DEGENERATE BALLISTIC CURRENT LIMIT OF AN ULTRATHIN OXIDE CHANNEL

In a ballistic transistor the saturated current is fixed at the top of the potential barrier between source and drain. The quantity to derive is the current per channel width, J, as a function of the electron density per area, n, at that point. Keep a sheet of paper ready and answer each question marked PREDICT before you read on.

1. PREMISES AND CONVENTIONS

The x axis points from source to drain, and the y axis lies along the channel width W. The symbol q is the positive elementary charge, and J is the magnitude of the current divided by W. Electrons that move toward +x carry a conventional current toward −x, so taking the magnitude removes a minus sign.

The derivation uses six premises.

(a) One subband is occupied. Its spin degeneracy is 2 and it has one valley.

(b) The subband is parabolic and isotropic with effective mass m. At the barrier top an electron with wave vector (kx, ky) has the energy

E = E₀ + ħ²(kx² + ky²)/(2m),

where E₀ is the subband minimum at the barrier top.

(c) The potential varies smoothly along x, so that states at the barrier top are counted locally with the density 2/(2π)² per unit area of the channel and per unit area of k-space. The width W is large enough for sums over ky to be replaced by integrals.

(d) Transmission is full: an electron from the source that passes the barrier top reaches the drain, without scattering back. Tunnelling below the barrier top is left out of the model.

(e) No carriers injected by the drain are present at the barrier top.

(f) The source is a reservoir at zero temperature with chemical potential μ_S > E₀.

The density n counts all mobile electrons at the barrier top while the saturated current flows.

2. WHICH STATES ARE FILLED?

PREDICT: In equilibrium the filled states form a full disc in the (kx, ky) plane. What shape do they form under premises (d) to (f)?

An electron at the barrier top with kx > 0 has come from the source. At zero temperature the source fills each such state up to the energy μ_S. An electron with kx < 0 would have to come from the drain or from backscattering. Premise (e) removes the first origin and premise (d) removes the second. The states with kx < 0 are therefore empty.

Define the Fermi wave vector k_F by

μ_S − E₀ = ħ²k_F²/(2m).

The filled states are then those with

kx > 0 and kx² + ky² < k_F².

This is a half disc of radius k_F. In polar coordinates, kx = k cos θ and ky = k sin θ, it covers 0 < k < k_F and −π/2 < θ < π/2.

Premise (e) also sets a condition on the voltage. The drain has the chemical potential μ_D = μ_S − qV, where V is the voltage between the two reservoirs. At zero temperature it fills no state at the barrier top if μ_D ≤ E₀. This gives

qV ≥ μ_S − E₀ = ħ²k_F²/(2m).

3. COUNT THE ELECTRONS

PREDICT: For a full disc, the spin-degenerate density is k_F²/(2π). What does the half disc give?

Multiply the density of states in k-space by the area of the half disc:

n = [2/(2π)²] × (πk_F²/2)
  = [1/(2π²)] × (πk_F²/2)
  = k_F²/(4π).

The result is half the full-disc value at the same k_F. Solve for the radius:

k_F² = 4πn,
k_F = 2√(πn).

At a given n, the half disc has a radius √2 times that of a full disc, because the same number of electrons must fit into half the angular range.

The kinetic energy at the edge of the half disc follows at once:

ε_F = ħ²k_F²/(2m) = 2πħ²n/m.

The voltage condition of section 2 therefore reads V ≥ 2πħ²n/(qm).

4. ADD UP THE CURRENT

PREDICT: Each filled state contributes its velocity along x. Which extra factor appears in the polar integral, compared with the count of electrons?

The velocity along x is the derivative of the energy with respect to ħkx:

v_x = (1/ħ) ∂E/∂kx = ħkx/m = (ħk/m) cos θ.

The integrand thus gains the factor (ħk/m) cos θ. With the area element k dk dθ, the current per width is

J = q [2/(2π)²] ∫₀^k_F dk ∫_{−π/2}^{π/2} dθ k (ħk/m) cos θ.

The integrand is a product of a function of k and a function of θ, so the two integrals separate:

J = [qħ/(2π²m)] × [∫₀^k_F k² dk] × [∫_{−π/2}^{π/2} cos θ dθ].

The radial integral is k_F³/3. The angular integral is sin(π/2) − sin(−π/2) = 2. Hence

J = [qħ/(2π²m)] × (k_F³/3) × 2
  = qħk_F³/(3π²m).

5. REPLACE THE WAVE VECTOR BY THE DENSITY

PREDICT: With k_F proportional to √n, which power of n must appear in J?

The cube of k_F is

k_F³ = [2√(πn)]³ = 8π^(3/2) n^(3/2).

Insert it into the current:

J = qħ × 8π^(3/2) n^(3/2)/(3π²m).

Since π^(3/2)/π² = 1/√π, the result is

J = 8qħn^(3/2)/(3m√π).

Check the units. The combination ħ/m has the unit m²/s, and n^(3/2) has the unit 1/m³. Their product has the unit 1/(m s). Multiplication by q gives C/(m s) = A/m, which is a current per width.

PREDICT: Suppose someone uses the full-disc radius √(2πn) in the formula J = qħk_F³/(3π²m). By what factor is the answer wrong?

The radius is too small by √2, and the current contains its cube. The answer is too small by (√2)³ = 2√2. The full disc assigns half of the n electrons to states with kx < 0, which premises (d) and (e) leave empty.

6. READ THE RESULT AS A VELOCITY

The mean velocity along x of the electrons at the barrier top is v̄ = J/(qn). Division of the result by qn gives

v̄ = 8ħ√n/(3m√π).

PREDICT: The fastest electrons have the speed v_F = ħk_F/m. Is v̄ equal to v_F, or smaller?

Two averages reduce it. The first is the average of k over the half disc:

⟨k⟩ = ∫₀^k_F k² dk / ∫₀^k_F k dk = (k_F³/3)/(k_F²/2) = 2k_F/3.

The second is the average of cos θ over the forward directions:

⟨cos θ⟩ = (1/π) ∫_{−π/2}^{π/2} cos θ dθ = 2/π.

The distribution over k is independent of the distribution over θ, so the averages multiply:

v̄ = (ħ/m) × (2k_F/3) × (2/π) = [4/(3π)] v_F.

With v_F = 2ħ√(πn)/m this becomes 8ħ√n/(3m√π), in agreement with J/(qn).

7. A SECOND ROUTE: ONE TRANSVERSE MODE AT A TIME

The same current can be found by treating each value of ky as a one-dimensional conductor.

PREDICT: In one dimension the velocity grows with kx, while the states are evenly spaced in kx. What does the current of one mode depend on?

For fixed ky, the filled states run from kx = 0 to kx = K, where K² = k_F² − ky². With two spins and the one-dimensional density 1/(2π), the mode carries the current

I(ky) = 2q ∫₀^K [dkx/(2π)] (ħkx/m)
      = (q/π) × ħK²/(2m)
      = [q/(πħ)] × [ħ²K²/(2m)].

The last bracket is the energy window between the bottom of this mode at the barrier top and μ_S. The mass enters the current of the mode through this window.

Periodic boundary conditions along y space the modes by 2π/W. The sum over modes divided by W is therefore an integral over ky/(2π):

J = ∫_{−k_F}^{k_F} [dky/(2π)] × qħ(k_F² − ky²)/(2πm).

The remaining integral is

∫_{−k_F}^{k_F} (k_F² − ky²) dky = 2k_F³ − 2k_F³/3 = 4k_F³/3.

This gives

J = [qħ/(4π²m)] × (4k_F³/3) = qħk_F³/(3π²m),

which is the result of section 4. The polar integral and the sum over modes agree.

8. HOW DENSITY AND MASS ENTER

PREDICT: The density at the barrier top is doubled at fixed mass. Does the current double?

The current grows by 2^(3/2) = 2√2. One factor of 2 comes from the number of electrons. The other factor, √2, comes from the mean velocity, which is proportional to √n because added electrons occupy states of larger k.

PREDICT: Does a smaller mass raise the current?

The answer depends on what is held fixed. At fixed n, J is proportional to 1/m, so a smaller mass raises the current. To hold ε_F fixed instead, insert n = mε_F/(2πħ²) into the result:

J = [8qħ/(3m√π)] × [mε_F/(2πħ²)]^(3/2)
  = 2q√(2m) ε_F^(3/2)/(3π²ħ²).

At fixed ε_F, J is proportional to √m, so a smaller mass lowers the current. The lower density of states then outweighs the higher velocity.

9. IN WHAT SENSE IS IT A LIMIT?

Replace premise (f) by a source at temperature T > 0 and keep the other premises. The gate is adjusted so that n stays the same.

PREDICT: Does the current at fixed n rise or fall when the source is heated?

Let ε = ħ²k²/(2m) be the kinetic energy at the barrier top, and let f(ε) be the occupation of the states with kx > 0. Then k dk = m dε/ħ². The angular integrals are π for the density and 2 for the current, as before. Therefore

n = [m/(2πħ²)] ∫₀^∞ f(ε) dε,

J = [q√(2m)/(π²ħ²)] ∫₀^∞ √ε f(ε) dε.

At zero temperature f is the step f₀, equal to 1 for ε < ε_F and to 0 for ε > ε_F. Consider the product

(√ε − √ε_F) × [f(ε) − f₀(ε)].

For ε < ε_F the first factor is negative. The second is f − 1, which is negative for a Fermi function at T > 0. For ε > ε_F the first factor is positive, and the second is f, which is positive. The product is positive on both sides, so its integral is positive:

∫₀^∞ √ε (f − f₀) dε > √ε_F ∫₀^∞ (f − f₀) dε.

The right-hand side is zero, because f and f₀ give the same n. Hence J(T) > J(0) at fixed density. Heating moves electrons from slower states to faster ones.

It remains to show that J(T) approaches J(0). Let ζ be the source chemical potential measured from E₀. The Fermi function gives

∫₀^∞ f dε = k_BT ln[1 + exp(ζ/(k_BT))].

At fixed n this integral equals ε_F. Solving for ζ yields

ζ = ε_F + k_BT ln[1 − exp(−ε_F/(k_BT))].

The logarithm is negative, so ζ < ε_F, and ζ tends to ε_F as T tends to 0. The occupation f then tends to f₀ at each ε ≠ ε_F.

For T below some fixed T₁, f is at most 1 below ε_F and at most exp[−(ε − ε_F)/(k_BT₁)] above it. Multiplied by √ε, this bound has a finite integral. By the dominated convergence theorem, the limit may be taken inside the current integral, and J(T) tends to J(0).

The zero-temperature formula is thus the value that the current at fixed n approaches from above as the source is cooled.

The current falls toward its zero-temperature value as the source is cooled, and the curve flattens as it nears that limit. Plotted is the ratio J(T)/J(0) against k_BT/ε_F, with n and m held fixed.

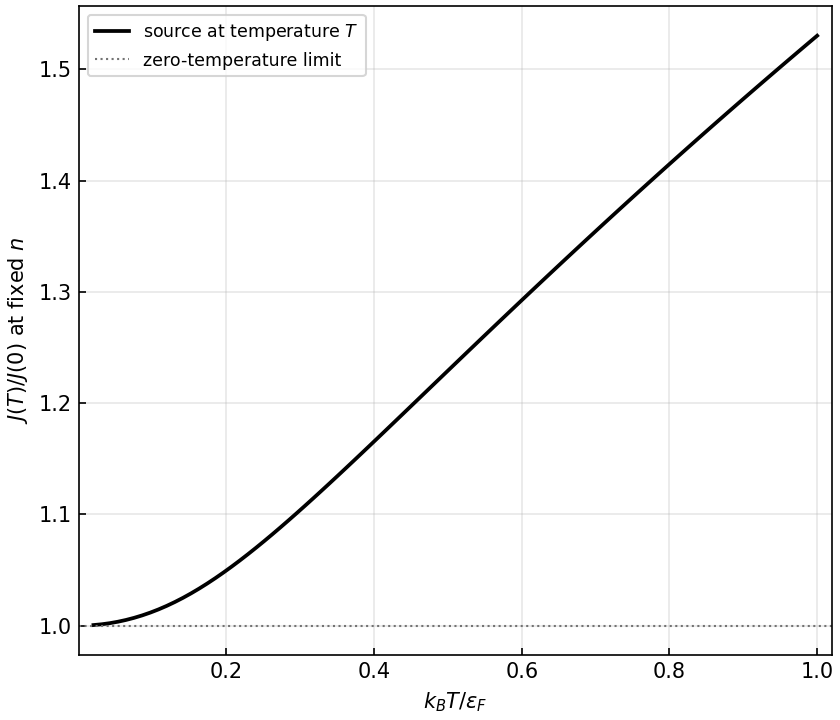

10. NUMERICAL ILLUSTRATION

Take a model In₂O₃ channel of length 8 nm with a barrier-top density n = 2 × 10¹³ cm⁻². Its effective mass is an assumed parameter, m = 0.2 mₑ, where mₑ is the free-electron mass. The six premises are imposed on this model.

PREDICT: Where does the channel length enter the calculation?

It does not appear in the formula for J. Full transmission is imposed over the whole length, and the current is evaluated at the barrier top.

Start with the radius of the half disc:

k_F = 2√(πn) = 1.59 nm⁻¹.

The corresponding kinetic energy is

ε_F = ħ²k_F²/(2m) = 0.479 eV.

The premise of no drain-injected carriers therefore requires a voltage V of at least 0.479 V between the reservoirs.

The largest speed at the barrier top is

v_F = ħk_F/m = 9.18 × 10⁵ m/s,

and the mean velocity toward the drain is

v̄ = [4/(3π)] v_F = 3.89 × 10⁵ m/s.

The saturated current per width follows:

J = 8qħn^(3/2)/(3m√π) = 1.25 × 10⁴ A/m.

Since 1 A/m equals 1 µA/µm, the same number gives the current in µA per µm of width. It is the zero-temperature ballistic current of the model with the assumed mass.